# Choosing how to hold the dose swing below 10%

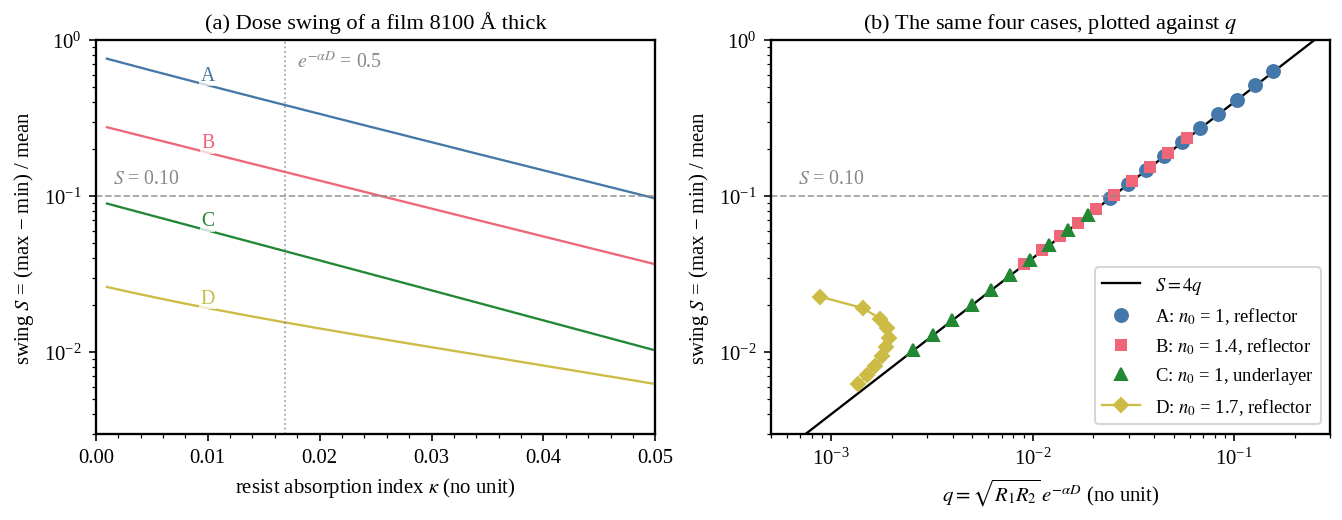

Ifeoma and Matti need a 248 nm process for a resist film 8100 Å thick, with refractive index 1.7. As the thickness drifts, the absorbed dose may swing by at most 0.10 of its mean. At least half of the downward light must also survive to the bottom of the film, so $e^{-\alpha D}\ge 0.5$, where $\alpha$ is the absorption coefficient and $D$ the thickness.

**Matti:** Panel (b) says the routes are equivalent. Blue circles and salmon squares meet the dashed line at the same $q$. I'll keep air above and the bare reflector below, and dye the resist until $q$ is low enough.

**Ifeoma:** I read the figure as saying they aren't equivalent. Equal $q$ gives equal swing, but $q$ is a product, and you're paying with the factor we need to protect. Go to the dotted vertical line in (a), where exactly half the light gets through. Our process has to sit on it or to its left. Now follow your blue line down to $S=0.10$.

**Matti:** It gets there almost at the right edge, near $\kappa=0.049$. The dotted line is near 0.017, so that's about 2.9 halvings, and $0.5^{2.9}\approx0.13$. Only 13% of the downward wave reaches the bottom. And the salmon line, with index 1.4 above the resist, also crosses on the wrong side.

**Ifeoma:** Count its halvings the same way and you have the price of that option. Green never has to make the crossing.

**Matti:** Then dye alone is out. The underlayer lowers the swing without using up transmission.

## Turning the line into a specification

**Matti:** How good must the underlayer be? I'd like to run at $\kappa=0.01$, where $e^{-\alpha D}=0.66$.

**Ifeoma:** Use the black line, $S=4q$. A swing of 0.10 allows $q=0.025$. With $R_1$ and $R_2$ the reflectances at the top and bottom of the film,

$$\sqrt{R_1R_2}=\frac{0.025}{0.66}=0.038 .$$

Air on this resist gives $R_1=0.067$, so

$$R_2\le\frac{0.038^2}{0.067}\approx0.02 .$$

That is the reflectance seen from inside the resist, not from air.

**Matti:** The underlayer drawn here, with index $1.8+0.3i$, has $R_2=0.0076$. So we have a factor of nearly three in hand.

**Ifeoma:** In reflectance, yes. In swing you keep only its square root, because the oscillation comes from interfering amplitudes. Check the green line at your $\kappa$: its distance below the dashed line is that margin.

**Matti:** Could I write the same kind of budget for an index-matched medium above the bare reflector? Yellow is lowest in (a).

**Ifeoma:** It meets the target, but the budget fails there. Take the leftmost yellow diamond in (b). What would $4q$ promise?

**Matti:** With $q\approx0.0009$, about 0.0036. The diamond sits near 0.023, more than six times higher.

**Ifeoma:** Matching nearly removes the top reflection, so $q$ collapses, but the reflector still makes a standing wave in the film. The absorbed energy depends on the incomplete fringe left over when that wave is summed through the depth, and $q$ doesn't count that contribution. Near a match, set the tolerance from the full absorption calculation.

**Matti:** And a real top coat would have air above it.

**Ifeoma:** Which adds another reflection. Here the upper medium has no upper surface, so yellow isn't a prediction for a thin coat.

**Matti:** Then I choose air above, the $1.8+0.3i$ underlayer below, and $\kappa=0.01$. If the resist chemistry wants less absorption?

**Ifeoma:** Follow green to the left. It stays under the dashed line throughout the range drawn, so the swing limit leaves you free to lower $\kappa$ there. These are calculations for plane waves at normal incidence, with no bleaching; check the final stack with your own illumination and exposure-dependent absorption.